\section*{Secular shielding and its principal-axis conventions}

\paragraph{What is assumed.}
A single nucleus of spin $I\geq 1/2$ sits at a fixed site in a static, uniform field $\mathbf{B}_0=B_0\mathbf{b}$, where $B_0>0$ and $\mathbf{b}$ is a unit vector. Its magnetic moment is $\gamma\hbar\mathbf{I}$. The gyromagnetic ratio $\gamma\neq0$ carries its sign, and the dimensionless spin operators obey $[I_x,I_y]=iI_z$ and its cyclic permutations. The electrons are taken to respond linearly, adding the field $-\sigma\mathbf{B}_0$ at the nucleus. This defines the shielding tensor $\sigma$, a real, dimensionless $3\times3$ matrix independent of $B_0$. It need not be symmetric, and we require $\mathbf{b}\cdot\sigma\mathbf{b}<1$ for every direction. Quadrupole couplings and couplings to other spins are left out of the model, and all frames are orthonormal and right-handed. The energy of the moment in the total field is
\begin{equation}\label{eq:H}
H=-\gamma\hbar\,\mathbf{I}\cdot(\mathbf{1}-\sigma)\mathbf{B}_0
=-\gamma\hbar\,\mathbf{I}\cdot\mathbf{B}_0+\gamma\hbar\,\mathbf{I}\cdot\sigma\mathbf{B}_0 .
\end{equation}
The two terms are the Zeeman Hamiltonian $H_Z$ and the shielding Hamiltonian $H_\sigma$. The first index of $\sigma$ belongs to the spin and the second to the field.

\paragraph{Six elements drop out before any approximation.}
Put the laboratory $z$ axis along $\mathbf{b}$ and define the signed Larmor frequency $\omega_0=-\gamma B_0$. The product $\sigma\mathbf{b}$ is then the third column of $\sigma$, so that
\begin{equation}\label{eq:lab}
H=\hbar\omega_0\left[(1-\sigma_{zz})I_z-\sigma_{xz}I_x-\sigma_{yz}I_y\right].
\end{equation}
The truncation therefore concerns two terms, those in $I_x$ and $I_y$.

\paragraph{What ``secular'' means.}
Pass to the interaction picture of $H_Z=\hbar\omega_0I_z$ with $U=\exp(-i\omega_0tI_z)$. The commutators $[I_z,I_x]=iI_y$ and $[I_z,I_y]=-iI_x$ give
\begin{equation}
\begin{aligned}
U^\dagger I_xU&=I_x\cos\omega_0t-I_y\sin\omega_0t,\\
U^\dagger I_yU&=I_y\cos\omega_0t+I_x\sin\omega_0t,
\end{aligned}
\end{equation}
while $I_z$ is unchanged. The secular part of $H_\sigma$ is defined as the average of $U^\dagger H_\sigma U$ over one period $2\pi/|\omega_0|$. The sines and cosines average to zero, leaving $\gamma\hbar B_0\sigma_{zz}I_z$, which commutes with $H_Z$. Adding $H_Z$ back gives
\begin{equation}\label{eq:sec}
H_{\mathrm{sec}}=\hbar\omega I_z,\qquad \omega=-\gamma B_0(1-\sigma_{zz}).
\end{equation}
The levels are $\hbar\omega m$ with $m=-I,\dots,I$. A weak transverse field couples through $I_\pm=I_x\pm iI_y$, which connect adjacent levels, so there is a single line at the positive frequency
\begin{equation}\label{eq:nu}
\nu=\nu_L(1-\sigma_{zz}),\qquad \nu_L=\frac{|\gamma|B_0}{2\pi}.
\end{equation}
The sign of $\omega$ records the sense of precession, since the Heisenberg equation gives $\langle I_+\rangle\propto e^{i\omega t}$. Greater shielding lowers $\nu$ for either sign of $\gamma$.

\paragraph{What the truncation discards.}
Equation~\eqref{eq:lab} has the form $\hbar\omega_0\,\mathbf{n}\cdot\mathbf{I}$ with $\mathbf{n}=(-\sigma_{xz},-\sigma_{yz},1-\sigma_{zz})$. Quantising along $\mathbf{n}$ gives the untruncated levels $\hbar\omega_0|\mathbf{n}|m$, and hence
\begin{equation}
\nu_{\mathrm{full}}=\nu_L\sqrt{(1-\sigma_{zz})^2+p^2},\qquad p^2=\sigma_{xz}^2+\sigma_{yz}^2 .
\end{equation}
Subtract Eq.~\eqref{eq:nu}, and multiply and divide by the sum of the square root and $1-\sigma_{zz}$:
\begin{equation}\label{eq:err}
\nu_{\mathrm{full}}-\nu
=\frac{\nu_L\,p^2}{\sqrt{(1-\sigma_{zz})^2+p^2}+1-\sigma_{zz}}
\leq\frac{\nu_L\,p^2}{2(1-\sigma_{zz})} .
\end{equation}
The correction is nonnegative and of second order in the shielding. Its ratio to $\nu$ does not contain $B_0$, because both terms of Eq.~\eqref{eq:H} are linear in the field. ``High field'' thus means here that the longitudinal field far exceeds the induced transverse field, $p\ll1-\sigma_{zz}$, a condition on the tensor that raising $B_0$ does not change.

\paragraph{Whose principal axes are meant.}
Split the tensor into an isotropic part, a traceless symmetric part $S$ and an antisymmetric part $A$:
\begin{equation}
\begin{gathered}
\sigma=\sigma_{\mathrm{iso}}\mathbf{1}+S+A,\qquad \sigma_{\mathrm{iso}}=\tfrac13\operatorname{tr}\sigma,\\
S=\tfrac12(\sigma+\sigma^{T})-\sigma_{\mathrm{iso}}\mathbf{1},\qquad A=\tfrac12(\sigma-\sigma^{T}).
\end{gathered}
\end{equation}
An antisymmetric $3\times3$ matrix acts as a cross product, $A\mathbf{b}=\mathbf{a}\times\mathbf{b}$, with a fixed vector $\mathbf{a}$. This product is perpendicular to $\mathbf{b}$, so
\begin{equation}\label{eq:quad}
\sigma_{zz}=\mathbf{b}\cdot\sigma\mathbf{b}=\sigma_{\mathrm{iso}}+\mathbf{b}\cdot S\mathbf{b}.
\end{equation}
The antisymmetric part contributes to $p$ but is absent from the secular frequency. By the spectral theorem the real symmetric matrix $S$ has three orthonormal eigenvectors, the principal axes $X,Y,Z$. The principal values $\sigma_{XX}=\sigma_{\mathrm{iso}}+S_{XX}$, and likewise for $Y$ and $Z$, are the eigenvalues of the symmetric part of $\sigma$. Upper-case indices refer to this frame, fixed at the site, and lower-case $x,y,z$ to the laboratory.

\paragraph{Why the asymmetry lies between 0 and 1.}
Take $S\neq0$ from here on. The Haeberlen convention names the axes so that $|S_{ZZ}|\geq|S_{XX}|\geq|S_{YY}|$, and defines the reduced anisotropy and the asymmetry by
\begin{equation}\label{eq:hae}
\delta=\sigma_{ZZ}-\sigma_{\mathrm{iso}},\qquad
\eta=\frac{\sigma_{YY}-\sigma_{XX}}{\delta}.
\end{equation}
The vanishing trace gives $S_{XX}+S_{YY}=-\delta$, and the definition gives $S_{YY}-S_{XX}=\eta\delta$. Subtracting and adding these equations yields
\begin{equation}\label{eq:pv}
S_{XX}=-\frac{\delta}{2}(1+\eta),\qquad
S_{YY}=-\frac{\delta}{2}(1-\eta),\qquad S_{ZZ}=\delta .
\end{equation}
The condition $|S_{XX}|\geq|S_{YY}|$ becomes $|1+\eta|\geq|1-\eta|$, that is, $\eta\geq0$. The condition $|S_{ZZ}|\geq|S_{XX}|$ then becomes $\eta\leq1$. The range of $\eta$ thus follows from the naming of the axes and places no restriction on the tensor. The anisotropy defined as $\Delta\sigma=\sigma_{ZZ}-(\sigma_{XX}+\sigma_{YY})/2$ equals $3\delta/2$.

\paragraph{Which angles appear, and why there are two.}
Let the columns of the rotation matrix $R=R_z(\alpha)R_y(\beta)R_z(\chi)$ be the laboratory axes expressed in the principal frame, each factor being a right-handed rotation about the indicated coordinate axis. The laboratory components of $S$ then form the matrix $R^{T}SR$, with $S$ taken in the principal frame. Its $zz$ element involves the third column of $R$,
\begin{equation}
\mathbf{b}=(\sin\beta\cos\alpha,\ \sin\beta\sin\alpha,\ \cos\beta).
\end{equation}
Hence $\beta$ and $\alpha$ are the polar angle and azimuth of the field in the principal frame. The third angle $\chi$, a rotation about the field, drops out. Insert this vector and Eq.~\eqref{eq:pv} into Eq.~\eqref{eq:quad}:
\begin{equation}
\begin{aligned}
\sigma_{zz}-\sigma_{\mathrm{iso}}
&=\delta\cos^2\beta-\frac{\delta}{2}\sin^2\beta\left[(1+\eta)\cos^2\alpha+(1-\eta)\sin^2\alpha\right]\\
&=\delta\cos^2\beta-\frac{\delta}{2}\sin^2\beta\,(1+\eta\cos2\alpha).
\end{aligned}
\end{equation}
With $2\cos^2\beta-\sin^2\beta=3\cos^2\beta-1$ this becomes
\begin{equation}\label{eq:main}
\boxed{\sigma_{zz}=\sigma_{\mathrm{iso}}+\frac{\delta}{2}\left(3\cos^2\beta-1-\eta\sin^2\beta\cos2\alpha\right)}
\end{equation}
Together with Eq.~\eqref{eq:sec}, this fixes the secular Hamiltonian at every orientation.

\paragraph{What the sign before $\eta$ depends on.}
Measuring the azimuth from $Y$ instead of $X$ changes $\alpha$ by $\pi/2$ and reverses $\cos2\alpha$. The minus sign therefore belongs to Eq.~\eqref{eq:hae} combined with an azimuth measured from $X$. At $\cos^2\beta=1/3$ the axial term vanishes, but
\begin{equation}
\sigma_{zz}-\sigma_{\mathrm{iso}}=-\frac{\delta\eta}{3}\cos2\alpha
\end{equation}
remains. A static site with its $Z$ axis at this angle to the field resonates at the isotropic position if and only if $\eta\cos2\alpha=0$.

\paragraph{Span and skew use a different ordering.}
The Herzfeld--Berger convention sorts the same principal values by size, $\sigma_{11}\leq\sigma_{22}\leq\sigma_{33}$, and defines the span and the skew by
\begin{equation}\label{eq:hb}
\Omega=\sigma_{33}-\sigma_{11},\qquad
\kappa=\frac{3(\sigma_{\mathrm{iso}}-\sigma_{22})}{\Omega}.
\end{equation}
The second definition fixes $\sigma_{22}$, and the trace then gives $\sigma_{11}+\sigma_{33}=2\sigma_{\mathrm{iso}}+\kappa\Omega/3$. Combining this sum with the difference $\Omega$ yields
\begin{equation}\label{eq:hbpv}
\begin{aligned}
\sigma_{11}&=\sigma_{\mathrm{iso}}-\Omega(3-\kappa)/6,\\
\sigma_{22}&=\sigma_{\mathrm{iso}}-\Omega\kappa/3,\\
\sigma_{33}&=\sigma_{\mathrm{iso}}+\Omega(3+\kappa)/6 .
\end{aligned}
\end{equation}
The ordering requires $-1\leq\kappa\leq1$, with $\sigma_{11}=\sigma_{22}$ at $\kappa=1$ and $\sigma_{22}=\sigma_{33}$ at $\kappa=-1$.

\paragraph{The map between the conventions has two branches.}
Let $s=\operatorname{sgn}\delta$. Equation~\eqref{eq:pv} shows that the axes $(1,2,3)$ are $(X,Y,Z)$ for $s=1$ and $(Z,Y,X)$ for $s=-1$. In both cases $Y$ carries the middle value, so $\Omega=|S_{ZZ}-S_{XX}|$ and $\sigma_{\mathrm{iso}}-\sigma_{22}=\delta(1-\eta)/2$. Therefore
\begin{equation}\label{eq:fwd}
\Omega=\frac{|\delta|}{2}(3+\eta),\qquad
\kappa=3s\,\frac{1-\eta}{3+\eta}.
\end{equation}
To invert, solve $|\kappa|(3+\eta)=3(1-\eta)$ for $\eta$. The solution gives $3+\eta=12/(3+|\kappa|)$, which is inserted into the expression for $\Omega$:
\begin{equation}\label{eq:back}
\eta=\frac{3(1-|\kappa|)}{3+|\kappa|},\qquad
\delta=s\,\frac{\Omega}{6}(3+|\kappa|).
\end{equation}
For $\kappa\neq0$ the branch is $s=\operatorname{sgn}\kappa$. At $\kappa=0$, where $\eta=1$, the outer principal values are equally far from $\sigma_{\mathrm{iso}}$, and either may be named $Z$. As $\kappa$ passes through zero at fixed $\Omega$, the parameter $\delta$ jumps between $-\Omega/2$ and $\Omega/2$. The principal values in Eq.~\eqref{eq:hbpv} vary continuously there, so the jump is an exchange of the names $X$ and $Z$.

\paragraph{Bounds on the line position and on the truncation error.}
Let $w_j$ be the squared component of $\mathbf{b}$ along axis $j=1,2,3$. These weights are nonnegative and sum to 1, and Eq.~\eqref{eq:quad} reads $\sigma_{zz}=\sum_jw_j\sigma_{jj}$. Thus $\sigma_{zz}$ stays between $\sigma_{11}$ and $\sigma_{33}$, and as the field turns from axis 1 to axis 3 the line sweeps an interval of width $\nu_L\Omega$.

The quantity $p$ is the length of the part of $\sigma\mathbf{b}$ perpendicular to $\mathbf{b}$. The symmetric part contributes a vector of squared length
\begin{equation}
p_S^2=|S\mathbf{b}|^2-(\mathbf{b}\cdot S\mathbf{b})^2=\sum_jw_j(\sigma_{jj}-\sigma_{zz})^2 .
\end{equation}
For any number $c$ we have $\sum_jw_j(\sigma_{jj}-c)^2=p_S^2+(\sigma_{zz}-c)^2$. Choosing $c=(\sigma_{11}+\sigma_{33})/2$ makes every $|\sigma_{jj}-c|$ at most $\Omega/2$, so $p_S\leq\Omega/2$. The antisymmetric part adds a vector of length at most $|\mathbf{a}|$. The triangle inequality and Eq.~\eqref{eq:err} then give, for every orientation,
\begin{equation}\label{eq:bound}
0\leq\nu_{\mathrm{full}}-\nu\leq\frac{\nu_L\,(\Omega/2+|\mathbf{a}|)^2}{2(1-\sigma_{33})}.
\end{equation}

\paragraph{Spherical components need a stated normalisation.}
In an arbitrary frame with axes $u,v,w$, define
\begin{equation}\label{eq:rho}
\begin{aligned}
\rho_0&=\sqrt{3/2}\,S_{ww},\\
\rho_{\pm1}&=\mp(S_{uw}\pm iS_{vw}),\\
\rho_{\pm2}&=\tfrac12(S_{uu}-S_{vv})\pm iS_{uv}.
\end{aligned}
\end{equation}
Let $\theta,\phi$ be the polar angle and azimuth of $\mathbf{b}$ in that frame. Expanding the quadratic form and using $S_{uu}+S_{vv}=-S_{ww}$ gives
\begin{equation}
\begin{aligned}
\mathbf{b}\cdot S\mathbf{b}={}&\tfrac12S_{ww}(3\cos^2\theta-1)\\
&+2\sin\theta\cos\theta\,(S_{uw}\cos\phi+S_{vw}\sin\phi)\\
&+\sin^2\theta\left[\tfrac12(S_{uu}-S_{vv})\cos2\phi+S_{uv}\sin2\phi\right].
\end{aligned}
\end{equation}
With the Condon--Shortley phase, the harmonics $C_q=\sqrt{4\pi/5}\,Y_{2q}$ are
\begin{equation}
\begin{aligned}
C_0&=\tfrac12(3\cos^2\theta-1),\\
C_{\pm1}&=\mp\sqrt{3/2}\,\sin\theta\cos\theta\,e^{\pm i\phi},\\
C_{\pm2}&=\sqrt{3/8}\,\sin^2\theta\,e^{\pm2i\phi}.
\end{aligned}
\end{equation}
The three lines of the expansion are the terms $q=0$, $q=\pm1$ and $q=\pm2$ of
\begin{equation}\label{eq:sum}
\mathbf{b}\cdot S\mathbf{b}=\sqrt{\tfrac23}\sum_{q=-2}^{2}\rho_q\,C_q^*(\theta,\phi).
\end{equation}
Denote the uniform average over directions by an overbar. By orthogonality $\overline{C_q^*C_{q'}}$ is $1/5$ for $q=q'$ and zero otherwise, so $\rho_q=5\sqrt{3/2}\;\overline{(\mathbf{b}\cdot S\mathbf{b})\,C_q}$. Since $\mathbf{b}\cdot S\mathbf{b}$ is a scalar, the $\rho_q$ transform under a change of frame as the $Y_{2q}$ do, which identifies them as components of rank 2.

\paragraph{The same orientation dependence in spherical form.}
In the principal frame, marked $P$, the off-diagonal elements vanish. Equations~\eqref{eq:pv} and \eqref{eq:back} give
\begin{equation}\label{eq:rhoP}
\begin{gathered}
\rho_0^P=\sqrt{\tfrac32}\,\delta=\frac{s\,\Omega(3+|\kappa|)}{2\sqrt6},\qquad \rho_{\pm1}^P=0,\\
\rho_{\pm2}^P=-\frac{\delta\eta}{2}=-\frac{s\,\Omega(1-|\kappa|)}{4}.
\end{gathered}
\end{equation}
Conversely, $\delta=\sqrt{2/3}\,\rho_0^P$ and $\eta=-\sqrt6\,\rho_2^P/\rho_0^P$. In the laboratory frame, marked $L$, the field lies at $\theta=0$, where $C_0=1$ and the other four harmonics vanish. Evaluating Eq.~\eqref{eq:sum} in both frames gives
\begin{equation}
\sigma_{zz}-\sigma_{\mathrm{iso}}=\sqrt{\tfrac23}\,\rho_0^L,\qquad
\rho_0^L=\sum_{q=-2}^{2}\rho_q^P\,C_q^*(\beta,\alpha).
\end{equation}
The secular Hamiltonian thus retains the $q=0$ laboratory component of $S$. The principal-frame term $q=0$ contributes $(\delta/2)(3\cos^2\beta-1)$ to $\sigma_{zz}$, and the pair $q=\pm2$ contributes $-(\delta\eta/2)\sin^2\beta\cos2\alpha$, in agreement with Eq.~\eqref{eq:main}.

\paragraph{Returning from components given in another frame.}
Equation~\eqref{eq:rho} and the vanishing trace determine the Cartesian elements:
\begin{equation}
\begin{gathered}
S_{ww}=\sqrt{\tfrac23}\,\rho_0,\qquad
S_{uu},\,S_{vv}=-\frac{\rho_0}{\sqrt6}\pm\operatorname{Re}\rho_2,\\
S_{uv}=\operatorname{Im}\rho_2,\qquad
S_{uw}=-\operatorname{Re}\rho_1,\qquad S_{vw}=-\operatorname{Im}\rho_1 .
\end{gathered}
\end{equation}
Summing the squares of all nine elements gives $\operatorname{tr}S^2=\sum_q|\rho_q|^2$. This trace and the determinant are invariant under rotation, so they can be evaluated with Eqs.~\eqref{eq:pv} and \eqref{eq:hbpv}:
\begin{equation}\label{eq:inv}
\operatorname{tr}S^2=\frac{\delta^2}{2}(3+\eta^2)=\frac{\Omega^2}{6}(3+\kappa^2),\qquad
\det S=\frac{\delta^3}{4}(1-\eta^2).
\end{equation}
Write $\eta=\sqrt3\tan\psi$ with $0\leq\psi\leq\pi/6$, and define $r=\sqrt{(2/3)\operatorname{tr}S^2}$. The first invariant gives $|\delta|=r\cos\psi$. The second becomes $sr^3(4\cos^3\psi-3\cos\psi)/4$, and the triple-angle identity yields
\begin{equation}
\psi=\frac13\arccos\frac{4|\det S|}{r^3},\qquad
\delta=sr\cos\psi,\qquad \eta=\sqrt3\tan\psi .
\end{equation}
Here $s$ is the sign of $\det S$; a vanishing determinant is the case $\eta=1$, in which either sign may be chosen.

\paragraph{What an average over orientations retains.}
Take a powder of identical static sites, uniformly oriented and equally weighted. Each $C_q$ averages to zero, so the mean secular frequency is $\nu_{\mathrm{iso}}=\nu_L(1-\sigma_{\mathrm{iso}})$. Squaring Eq.~\eqref{eq:sum} and using orthogonality gives $\overline{(\mathbf{b}\cdot S\mathbf{b})^2}=(2/15)\operatorname{tr}S^2$. By Eq.~\eqref{eq:inv} the root-mean-square width is
\begin{equation}\label{eq:rms}
\Delta\nu_{\mathrm{rms}}=\nu_L|\delta|\sqrt{\frac{3+\eta^2}{15}}
=\frac{\nu_L\Omega}{3}\sqrt{\frac{3+\kappa^2}{5}} .
\end{equation}
This width is unchanged when $\delta$ and $\kappa$ reverse sign.

\paragraph{Which signs change on the shift scale.}
Let a reference line of the same nuclide, in the same field, have the scalar shielding $\sigma_{\mathrm{ref}}<1$ and the frequency $\nu_{\mathrm{ref}}=\nu_L(1-\sigma_{\mathrm{ref}})$. The chemical shift, written $d$ to keep it distinct from $\delta$, is
\begin{equation}\label{eq:shift}
d=\frac{\nu-\nu_{\mathrm{ref}}}{\nu_{\mathrm{ref}}}
=\frac{\sigma_{\mathrm{ref}}-\sigma_{zz}}{1-\sigma_{\mathrm{ref}}}.
\end{equation}
Applied to the principal values, this map multiplies every deviation from the isotropic value by $-1/(1-\sigma_{\mathrm{ref}})$. The Haeberlen labels and $\eta$ are therefore preserved, while the order by size becomes $d_{11}\geq d_{22}\geq d_{33}$. It follows that
\begin{equation}\label{eq:shiftpar}
\begin{gathered}
d_{ZZ}-d_{\mathrm{iso}}=-\frac{\delta}{1-\sigma_{\mathrm{ref}}},\qquad
d_{11}-d_{33}=\frac{\Omega}{1-\sigma_{\mathrm{ref}}},\\
\kappa=\frac{3(d_{22}-d_{\mathrm{iso}})}{d_{11}-d_{33}} .
\end{gathered}
\end{equation}
A nonzero skew has the sign of the shielding anisotropy and the sign opposite to that of the shift anisotropy.

\paragraph{Numerical illustration: a model lead site.}
Consider a model of a $^{207}$Pb site in a lead-containing memory oxide, with a large span and nonzero asymmetry. All its parameters are assumed, and the results belong to the model. We assume $I=1/2$, $\gamma>0$ and $\nu_L=80$ MHz. The assumed principal values are $\sigma_{11}=7500$ ppm, $\sigma_{22}=8100$ ppm and $\sigma_{33}=8400$ ppm, where ppm denotes parts per million. We also assume a reference with $\sigma_{\mathrm{ref}}=7000$ ppm, and a vector $\mathbf{a}$ of length $100$ ppm along $+Y$.

The mean principal value is $\sigma_{\mathrm{iso}}=8000$ ppm. The value $\sigma_{11}$ lies farthest from it, so $Z$ is axis 1, $X$ is axis 3 and $s=-1$. Equations~\eqref{eq:hae} and \eqref{eq:hb} give
\begin{equation}
\begin{aligned}
\delta&=-500\ \text{ppm}, &\eta&=0.600,\\
\Omega&=900\ \text{ppm}, &\kappa&=-0.333,
\end{aligned}
\end{equation}
and these pairs satisfy Eqs.~\eqref{eq:fwd} and \eqref{eq:back}. The spherical components from Eq.~\eqref{eq:rhoP} are $\rho_0^P=-612$ ppm and $\rho_{\pm2}^P=150$ ppm. With the field along each principal axis in turn, Eqs.~\eqref{eq:nu} and \eqref{eq:shift} give the following line positions.
\begin{center}
\begin{tabular}{lccc}
Field along & $\sigma_{zz}$ (ppm) & $\nu-\nu_{\mathrm{iso}}$ (kHz) & $d$ (ppm)\\
\hline
$Z$ (axis 1) & $7500$ & $40.0$ & $-503.5$\\
$Y$ (axis 2) & $8100$ & $-8.0$ & $-1107.8$\\
$X$ (axis 3) & $8400$ & $-32.0$ & $-1409.9$
\end{tabular}
\end{center}
The shift anisotropy of Eq.~\eqref{eq:shiftpar} is $503.5$ ppm, opposite in sign to $\delta$. The powder spectrum covers $72$ kHz, and Eq.~\eqref{eq:rms} gives a root-mean-square width of $18.9$ kHz.

At $\beta=\pi/3$ and $\alpha=\pi/6$, Eq.~\eqref{eq:main} gives $\sigma_{zz}=8118.75$ ppm, so that $\nu-\nu_{\mathrm{iso}}=-9.50$ kHz. The transverse part of $\sigma\mathbf{b}$ there has length $p=465$ ppm, and Eq.~\eqref{eq:err} puts the untruncated line $8.71$ Hz above the secular one. Equation~\eqref{eq:bound} limits this difference to $12.2$ Hz at every orientation, less than a thousandth of the interval covered by the powder spectrum.

How does the secular line move as the field turns away from $Z$? The figure shows $\nu-\nu_{\mathrm{iso}}$ from Eqs.~\eqref{eq:nu} and \eqref{eq:main} against $\beta$ at three azimuths, for the model site with $\nu_L=80$ MHz, $\delta=-500$ ppm and $\eta=0.600$. The curves start together at $40.0$ kHz and fan out to $-32.0$ kHz along $X$ and $-8.0$ kHz along $Y$, and only the one with $\alpha=\pi/4$, for which the asymmetry term vanishes, crosses the isotropic position at $\cos^2\beta=1/3$.

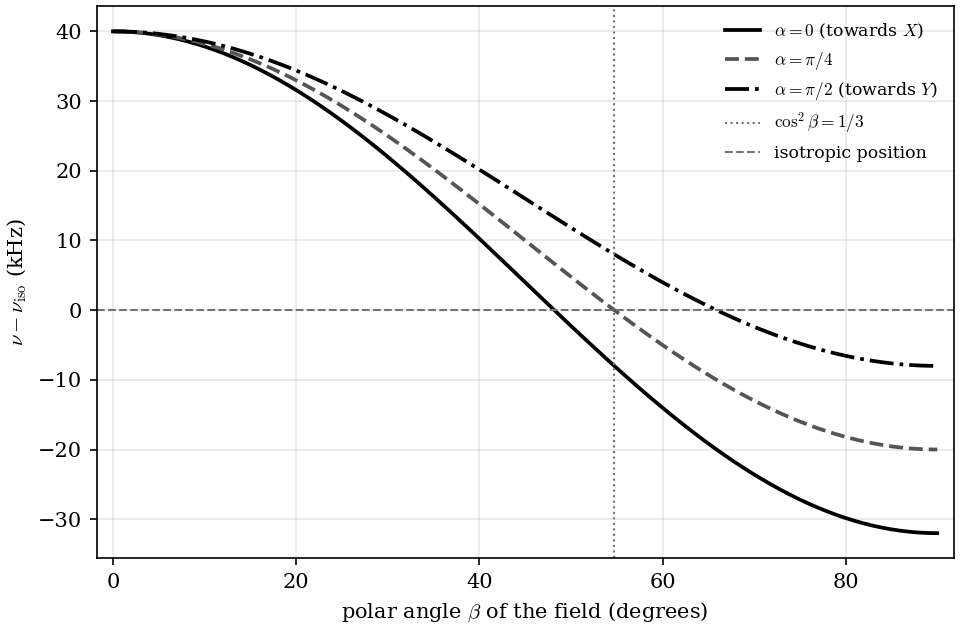

